Appendix A. The first-order GGA potential at wavevector q

A.1 Premises and conventions

The quantity to be derived is the change of the exchange-correlation potential that accompanies a static, first-order density change of wavevector q in a generalised gradient approximation (GGA). Hartree atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1, so that lengths are in bohr and energies in hartree. The density n is a number density, and a potential is the potential energy of one electron. There are four premises.

(P1) The electrons are spin-unpolarised, both in the ground state and under the perturbation. Their exchange-correlation energy is

E[n] = ∫ e(n, s) d³r,   s = |∇n|².   (A1)

Here e is an energy per volume with no explicit dependence on the position r. The variable s is the squared gradient itself, without any scaling by the density.

(P2) The function e is smooth for n > 0 and s ≥ 0, with derivatives at s = 0 taken from the right. The subscripts n and s on e denote partial derivatives with the other variable held fixed, and smoothness gives e_ns = e_sn. Unless other arguments are shown, these derivatives are evaluated on the ground-state density and are therefore functions of r.

(P3) The ground-state density n(r) is smooth, strictly positive and periodic on a lattice with reciprocal vectors G. The functions ∇n, s, e_n, e_s, e_nn, e_ns and e_ss are then real and lattice-periodic.

(P4) All fields obey periodic boundary conditions on a supercell of volume Ω that consists of whole lattice cells, and integrals run over this supercell. The wavevector q is one for which exp(iq·r) has the period of the supercell. The perturbed density is n + λη, where η(r) is real, smooth and static, and the real amplitude λ is small enough for the density to stay positive.

Write ⟨g⟩ = (1/Ω) ∫ g d³r for the supercell average. Two properties of this average are needed. First, the average of the divergence of a periodic field is zero by Gauss's theorem, because the fluxes through opposite faces cancel. Applied to the product of a scalar g and a vector W, this gives

⟨g ∇·W⟩ = −⟨∇g·W⟩.   (A2)

Second, let g be lattice-periodic and let k be a wavevector of the supercell that is not a reciprocal lattice vector. Every term in the Fourier series of g exp(ik·r) has a nonzero wavevector G + k, so

⟨g exp(ik·r)⟩ = 0.   (A3)

A.2 The potential

The potential v is the functional derivative of E. It is defined by the requirement that dE[n + λη]/dλ at λ = 0 equal ∫ vη d³r for every η. The squared gradient of the perturbed density is

|∇n + λ∇η|² = s + 2λ ∇n·∇η + λ² |∇η|².   (A4)

The chain rule applied to the integrand of (A1) therefore gives, at λ = 0,

dE/dλ = ∫ (e_n η + 2 e_s ∇n·∇η) d³r.

By (A2), with g = η and W = 2 e_s ∇n, the second term can be replaced by −2η ∇·(e_s ∇n). The whole integrand is then proportional to η, and since η is arbitrary its coefficient is the potential:

v = e_n − 2 ∇·(e_s ∇n).   (A5)

The divergence acts on the full position dependence of e_s, which enters through both n(r) and s(r). Periodicity on the lattice was not used in this step, so (A5) also gives the potential of the perturbed density when n + λη is put in place of n.

A.3 Linearisation

Let δ denote the derivative with respect to λ at λ = 0, so that δn = η. Equation (A4) gives

δs = 2 ∇n·∇η.   (A6)

The functions e_n and e_s change through both of their arguments:

δe_n = e_nn η + e_ns δs,
δe_s = e_ns η + e_ss δs.   (A7)

The vector under the divergence in (A5) is a product of two factors that both change. The product rule and (A7) give

δ(e_s ∇n) = e_s ∇η + (e_ns η + e_ss δs) ∇n.

All functions are smooth in λ and r, so δ commutes with the divergence. The change of the potential is thus δv = Kη, where the operator K is defined by

Kη = e_nn η + e_ns δs − 2 ∇·[e_s ∇η + (e_ns η + e_ss δs) ∇n],   (A8)

with δs taken from (A6). The operator K is linear, and by (P3) its coefficients are real and lattice-periodic. Linearity extends it to complex functions, on whose real and imaginary parts it acts separately. Because the coefficients are real, K(η*) = (Kη)*, where the star denotes complex conjugation.

A.4 A perturbation of wavevector q

Take the real density change

η(r) = n₁(r) exp(iq·r) + c.c.,   (A9)

where n₁ is lattice-periodic and may be complex, and c.c. is the complex conjugate of the preceding term. By the last property of K it suffices to apply K to the first term and to add the conjugate of the result.

For any scalar g and any vector W, the product rule gives

∇[g exp(iq·r)] = exp(iq·r) Dg,
∇·[W exp(iq·r)] = exp(iq·r) D·W,   (A10)

where D = ∇ + iq, that is, Dg = ∇g + iq g and D·W = ∇·W + iq·W. A phase factor can thus be moved to the left of a derivative at the price of replacing ∇ by D. The ground-state density carries no phase factor, and its gradient remains ∇n.

The terms of (A8) are now treated from the inside outwards. By the first line of (A10), the gradient of n₁ exp(iq·r) is exp(iq·r) Dn₁. The contribution of this wave to δs in (A6) is then s₁ exp(iq·r), with

s₁ = 2 ∇n·Dn₁.   (A11)

The dot is the bilinear product, without complex conjugation. The first two terms of (A8) become (e_nn n₁ + e_ns s₁) exp(iq·r). Each term in the square bracket of (A8) contains one first-order factor and hence one phase factor, so the bracket becomes W₁ exp(iq·r), with

W₁ = e_s Dn₁ + (e_ns n₁ + e_ss s₁) ∇n.   (A12)

By the second line of (A10), its divergence is exp(iq·r) D·W₁. All terms now share the same phase factor, and the change of the potential has the form

δv(r) = v₁(r) exp(iq·r) + c.c.,

with

v₁ = e_nn n₁ + e_ns s₁ − 2 D·[e_s Dn₁ + (e_ns n₁ + e_ss s₁) ∇n].   (A13)

Equation (A13), together with (A11), is the first-order GGA potential at wavevector q. It holds under (P1) to (P4). The outer D acts on everything in the bracket, including the coefficients e_s, e_ns and e_ss and the vector ∇n.

Every factor in (A13) is lattice-periodic, and D preserves this periodicity. Hence v₁ is lattice-periodic and can be computed in a single lattice cell, whatever the size of the supercell that accommodates q. A density change made of the wavevectors q + G produces a potential change made of the same set of wavevectors. Complex conjugation turns ∇ + iq into ∇ − iq, so the amplitude n₁* at −q produces the potential v₁*. If e does not depend on s, then e_s, e_ns and e_ss vanish and (A13) reduces to v₁ = e_nn n₁, the result of the local density approximation (LDA), in which q does not appear.

A rigid translation gives a sum rule. Since e has no explicit dependence on r, the density n(r − λu), with u a constant vector, has the potential v(r − λu). Differentiation with respect to λ shows that (A13) at q = 0 maps n₁ = −u·∇n onto v₁ = −u·∇v.

A.5 Hermiticity and the second-order energy

Let m₁ be a second lattice-periodic function, and let σ₁ = 2 ∇n·Dm₁ be the quantity that (A11) assigns to it. Since (Dm₁)* = ∇m₁* − iq m₁*, equation (A2) gives

⟨m₁* D·W₁⟩ = ⟨(−∇m₁* + iq m₁*)·W₁⟩ = −⟨(Dm₁)*·W₁⟩.

Multiply (A13) by m₁*, average, and use this identity on the last term. That term becomes 2⟨(Dm₁)*·W₁⟩. Inserting (A12) and recognising 2 (Dm₁)*·∇n = σ₁* yields

⟨m₁* v₁⟩ = ⟨e_nn m₁* n₁ + e_ns (m₁* s₁ + σ₁* n₁) + e_ss σ₁* s₁ + 2 e_s (Dm₁)*·Dn₁⟩.   (A14)

Interchanging m₁ and n₁, and with them σ₁ and s₁, turns the right side into its complex conjugate. The map from n₁ to v₁ is therefore Hermitian, and ⟨n₁* v₁⟩ is real.

This real number determines the second-order energy. At any λ, dE/dλ is the integral of η times the potential of the density n + λη. A further derivative at λ = 0 gives ∫ η Kη d³r, so Taylor's theorem gives the energy change ΔE as

ΔE/Ω = λ⟨vη⟩ + (λ²/2)⟨η Kη⟩ + O(λ³).

For the wave (A9), the product in the second term is

η Kη = [n₁* v₁ + n₁ v₁ exp(2iq·r)] + c.c.

Suppose that 2q is not a reciprocal lattice vector, in which case q is not one either. Equation (A3) then removes both ⟨vη⟩ and the terms in exp(±2iq·r). The two remaining terms are equal, which cancels the factor 1/2 and leaves ΔE/Ω = λ²⟨n₁* v₁⟩ + O(λ³). With m₁ = n₁ in (A14),

ΔE/Ω = λ² ⟨e_nn |n₁|² + 2 e_ns Re(n₁* s₁) + e_ss |s₁|² + 2 e_s |Dn₁|²⟩ + O(λ³).   (A15)

A.6 The kernel in a plane-wave basis

The dependence on q becomes explicit when the two terms of (A13) that contain e_ns are combined. The product rule and (A11) give

−2 D·(e_ns n₁ ∇n) = −2 n₁ ∇·(e_ns ∇n) − 2 e_ns ∇n·Dn₁
= −2 n₁ ∇·(e_ns ∇n) − e_ns s₁.

The last term cancels the term e_ns s₁ outside the bracket of (A13). What remains inside the bracket is e_s Dn₁ + 2 e_ss ∇n (∇n·Dn₁), which is a matrix acting on the vector Dn₁. Define a scalar U and a symmetric matrix M, with Cartesian indices i and j and the Kronecker symbol δ_ij, by

U = e_nn − 2 ∇·(e_ns ∇n),
M_ij = 2 e_s δ_ij + 4 e_ss (∂_i n)(∂_j n).   (A16)

Both are real, lattice-periodic and independent of q. In terms of them,

v₁ = U n₁ − D·(M Dn₁).   (A17)

Denote the Fourier coefficients of a lattice-periodic function by g[G] = ⟨g exp(−iG·r)⟩. For the component G′ of n₁, the inner D in (A17) gives the factor i(q + G′). Multiplication by U or M transfers this component to G with the coefficient U[G − G′] or M[G − G′]. The outer D then gives i(q + G), and the two factors i cancel the minus sign. Thus v₁[G] is the sum over G′ of f(q; G, G′) n₁[G′], with the kernel

f(q; G, G′) = U[G − G′] + (q + G)·M[G − G′] (q + G′).   (A18)

At fixed G and G′, every element of a GGA kernel is consequently a polynomial in q of degree at most two.

A.7 The uniform limit

Let the ground-state density be constant. Then ∇n = 0 and s = 0, and (A11) gives s₁ = 0 for any n₁. The derivatives of e are constants, so U = e_nn and M_ij = 2 e_s δ_ij, and the matrix (A18) is diagonal. It is enough to consider a single plane wave, for which n₁ is constant and Dn₁ = iq n₁. With q² = q·q, equation (A13) becomes

v₁ = e_nn n₁ − 2 (iq)·(iq) e_s n₁ = f_xc(q) n₁,

where the exchange-correlation kernel of the uniform gas is

f_xc(q) = e_nn(n, 0) + 2 e_s(n, 0) q².   (A19)

No expansion in q has been made. Within (P1) to (P4), equation (A19) is the whole wavevector dependence of the kernel.

The factor 2 and the sign can be confirmed from the energy without using the potential. For the density n + λ cos(q·r) with q ≠ 0, the squared gradient is λ²q² sin²(q·r). Expanding e about (n, 0) to second order in λ gives

e = e(n, 0) + λ e_n cos(q·r) + (λ²/2) e_nn cos²(q·r) + λ² e_s q² sin²(q·r) + O(λ³).

The cosine averages to zero and each square averages to 1/2, so the second-order energy per volume is (λ²/4)(e_nn + 2 e_s q²). This agrees with (A15) for n₁ = 1/2, the amplitude for which (A9) equals cos(q·r).

A.8 Functionals of the PBE form

Define the local Fermi wavevector k_F = (3π²n)^(1/3) and the Wigner–Seitz radius r_s = [3/(4πn)]^(1/3). Let ε_x = −3k_F/(4π) be the exchange energy per electron of the uniform gas and ε_c < 0 its correlation energy per electron. The Perdew–Burke–Ernzerhof (PBE) form for an unpolarised density is defined by

e = n ε_x F + n (ε_c + H),   (A20)

F = 1 + κ − κ/(1 + μp/κ),

H = γ ln[1 + (β/γ) τ (1 + Aτ)/(1 + Aτ + A²τ²)],

with

p = s/(4 k_F² n²),   τ = πs/(16 k_F n²),

A = (β/γ)/[exp(−ε_c/γ) − 1],   γ = (1 − ln 2)/π².

The constants κ > 0, μ ≥ 0 and β ≥ 0 select a member of the family. For s ≥ 0 all denominators and the argument of the logarithm are positive, so (P2) holds when ε_c is a smooth function of n.

The two coefficients in (A19) follow from an expansion in s at fixed n. The geometric series gives

F = 1 + μp − (μ²/κ) p² + O(p³).

In H, the ratio (1 + Aτ)/(1 + Aτ + A²τ²) equals 1 − A²τ² + O(τ³). The argument of the logarithm is therefore 1 + (β/γ)τ + O(τ³), and

H = βτ − β²τ²/(2γ) + O(τ³).   (A21)

At s = 0, F = 1 and H = 0 for every n. Thus e(n, 0) = n(ε_x + ε_c), and e_nn(n, 0) is the LDA kernel. Its exchange part follows from the proportionality of nε_x to n^(4/3):

d²(nε_x)/dn² = (4/9) ε_x/n = −k_F/(3πn) = −π/k_F².

The last step uses n = k_F³/(3π²). For the correlation part, regard ε_c as a function of r_s and let primes denote derivatives with respect to r_s. Since d/dn = −[r_s/(3n)] d/dr_s, the first derivative of nε_c is ε_c − r_s ε_c′/3, and the second is

f_c = d²(nε_c)/dn² = [r_s/(9n)] (r_s ε_c″ − 2ε_c′).   (A22)

Both p and τ are proportional to s, so e_s(n, 0) comes from the linear terms of F and H. Exchange contributes

n ε_x μ/(4 k_F² n²) = −3μ/(16π k_F n),

and correlation contributes

n βπ/(16 k_F n²) = πβ/(16 k_F n).

The two contributions have opposite signs and the same dependence on the density. Adding them and eliminating n gives

e_s(n, 0) = [9π/(16 k_F⁴)] (π²β/3 − μ).   (A23)

Now insert (A22), (A23) and the exchange part of e_nn into (A19). With the reduced wavevector Q = |q|/(2k_F), so that q² = 4k_F²Q², the kernel is

f_xc = −(π/k_F²) (c₀ + c₂Q²),   (A24)

c₀ = 1 − k_F² f_c/π,
c₂ = (9/2)(μ − π²β/3).   (A25)

The coefficient c₀ depends on the density and is common to all members of the family. The coefficient c₂ depends on μ and β and is independent of the density and of κ. Three members are considered, each with κ = 0.804.

PBE is defined by β = 0.066725 and μ = π²β/3 = 0.2195. This relation makes c₂ = 0. The q² terms of exchange and correlation cancel at every density, and the uniform-gas kernel of PBE equals the LDA kernel at every q.

Gradient-expansion exchange with local correlation, abbreviated GEX below, is defined by β = 0 and μ = 10/81, the coefficient of the second-order gradient expansion of the exchange energy. Then H = 0 and c₂ = (9/2)(10/81) = 5/9. Because F enters (A24) through its value and slope at p = 0, the truncated form F = 1 + (10/81)p gives the same kernel. The exchange part of that kernel is

f_x = −(π/k_F²) [1 + (5/9) Q²].   (A26)

PBEsol is defined by μ = 10/81 and β = 0.046. Its exchange kernel is again (A26), and its correlation term adds −3π²β/2 = −0.6810 to c₂. The sum is

c₂ = 5/9 − 3π²β/2 = −0.125.

The correlation term outweighs the exchange term, so the q² part of the PBEsol kernel is positive, opposite in sign to that of its exchange part.

The cancellation in PBE is a statement about s = 0. The quadratic terms of F and H give

e_ss(n, 0) = 3μ²/(32πκ k_F³ n³) − π²β²/(256γ k_F² n³),

which for μ = π²β/3 becomes

e_ss(n, 0) = [π²β²/(256 k_F² n³)] [8π/(3κk_F) − 1/γ].   (A27)

This is nonzero except at the single density where k_F = 8πγ/(3κ). Since e_s(n, 0) = 0 for PBE, its e_s equals s e_ss(n, 0) + O(s²), and (A16) gives

M_ij = 2 e_ss(n, 0) [s δ_ij + 2 (∂_i n)(∂_j n)] + O(s²).

In a nonuniform ground state the PBE kernel (A18) therefore depends on q, through terms that begin at second order in the ground-state gradient.

A.9 Self-consistent response of the uniform gas

Take the uniform gas at zero temperature in a rigid neutralising background, and apply a static external potential λ[w₁ exp(iq·r) + c.c.] with constant w₁ and q ≠ 0. The first-order Kohn–Sham potential is the sum of three amplitudes: w₁, the Hartree term 4πn₁/q² that follows from Poisson's equation, and v₁ = f_xc n₁. The Kohn–Sham electrons respond to this sum as independent particles, so

n₁ = χ₀ [w₁ + (4π/q² + f_xc) n₁].   (A28)

Here χ₀ is the static Lindhard function for both spins,

χ₀ = −(k_F/π²) L,
L = 1/2 + [(1 − Q²)/(4Q)] ln|(1 + Q)/(1 − Q)|,   (A29)

where L is positive and takes its limiting value 1/2 at Q = 1. Solving (A28) for the density response χ = n₁/w₁ gives

χ = χ₀/Λ,   Λ = 1 − (4π/q² + f_xc) χ₀.

Since 4π/q² = π/(k_F²Q²), equations (A24) and (A29) turn the denominator into

Λ = 1 + [L/(πk_F)] (1/Q² − c₀ − c₂Q²).   (A30)

At a given density and wavevector, the three functionals share k_F, L and c₀. The denominator of PBE, for which c₂ = 0, is therefore Λ + Lc₂Q²/(πk_F), where Λ belongs to the functional being compared. The relative difference between the two responses is

Δ = χ/χ_PBE − 1 = L c₂ Q²/(πk_F Λ).   (A31)

Where both denominators are positive, Δ has the sign of c₂. A positive c₂ makes the kernel more negative and increases the magnitude of the induced density, and a negative c₂ decreases it.

A.10 Numerical illustration

The conduction electrons of sodium are modelled by the uniform gas of Section A.9 with an assumed radius r_s = 4 bohr. The same model with an assumed r_s = 2 bohr stands for the interior of a metal line and shows the dependence on density. All results below belong to these model gases.

For ε_c, both PBE and PBEsol take the Perdew–Wang form, which is used for GEX as well:

ε_c = −2C (1 + αr_s) ln[1 + 1/(2CB)],
B = b₁ r_s^(1/2) + b₂ r_s + b₃ r_s^(3/2) + b₄ r_s².

Its defining constants, in atomic units, are C = 0.031091, α = 0.21370, b₁ = 7.5957, b₂ = 3.5876, b₃ = 1.6382 and b₄ = 0.49294.

The sodium model has n = 0.00373 bohr⁻³ and k_F = 0.4798 bohr⁻¹. The local exchange kernel is −π/k_F² = -13.65 hartree bohr³, and (A22) gives f_c = -1.66 hartree bohr³, so that c₀ = 1.122. The denser gas has k_F = 0.9596 bohr⁻¹ and c₀ = 1.071. The table lists the kernel (A24) in hartree bohr³ and the relative difference (A31) in percent, with r_s in bohr.

r_s | Q | f_xc, PBE | f_xc, PBEsol | f_xc, GEX | Δ, PBEsol | Δ, GEX
4 | 1/4 | -15.31 | -15.20 | -15.78 | −0.048 | 0.21
4 | 1/2 | -15.31 | -14.88 | -17.21 | −0.69 | 3.2
4 | 1 | -15.31 | -13.60 | -22.89 | −4.2 | 24
2 | 1/4 | -3.65 | -3.63 | -3.77 | −0.044 | 0.19
2 | 1/2 | -3.65 | -3.55 | -4.13 | −0.50 | 2.3
2 | 1 | -3.65 | -3.23 | -5.55 | −2.1 | 10

The denominator Λ is positive for every entry, its smallest value being 0.775, so each Δ has the sign of the corresponding c₂. The PBE column is independent of Q and equals the LDA kernel. At Q = 1, both values of Δ are larger in magnitude in the sodium model than in the denser gas.

Compared with PBE, GEX gives a larger induced density and PBEsol a slightly smaller one, as the plot of (A31) against Q shows for the sodium model (r_s = 4 bohr) and the denser gas (r_s = 2 bohr). The differences vanish at small Q, where the Hartree term dominates Λ. They are largest in magnitude just below Q = 1 and decline beyond it, where the Lindhard factor L falls steeply.

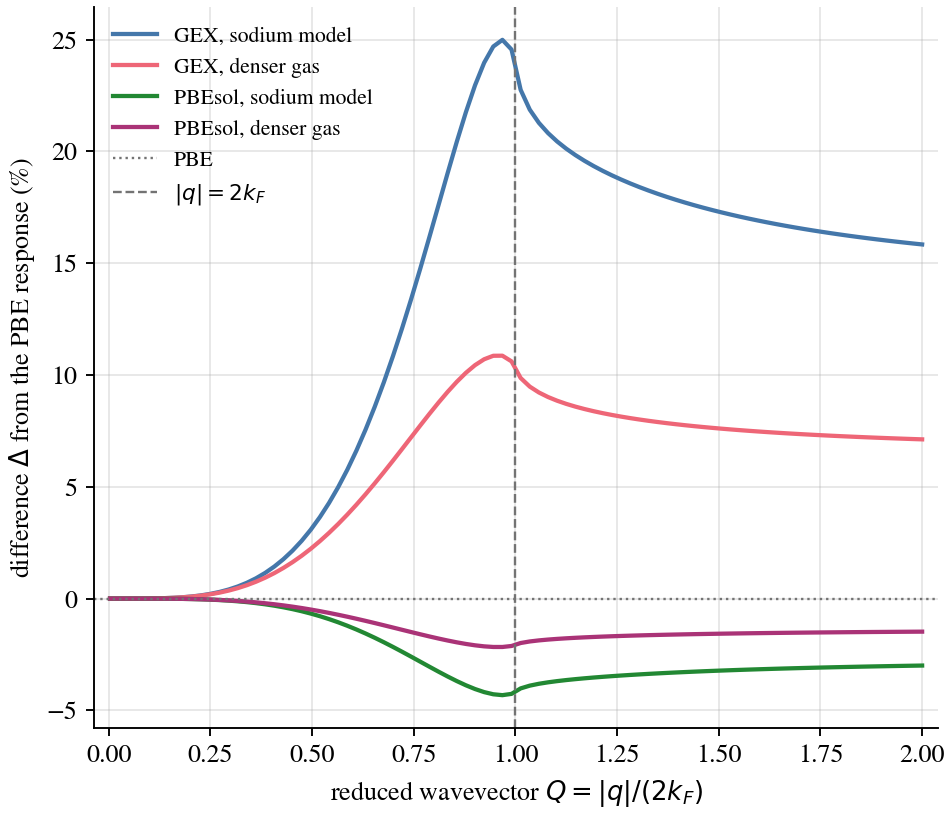

In the sodium model, Q = 1 corresponds to |q| = 0.960 bohr⁻¹. At this wavevector, gradient-expansion exchange with μ = 10/81 raises the magnitude of the kernel by 50 percent over the PBE value and raises the induced density by 24 percent. Adding the correlation gradient term of PBEsol reverses both changes: the magnitude of the kernel then lies 11 percent below the PBE value, and that of the induced density 4.2 percent below it.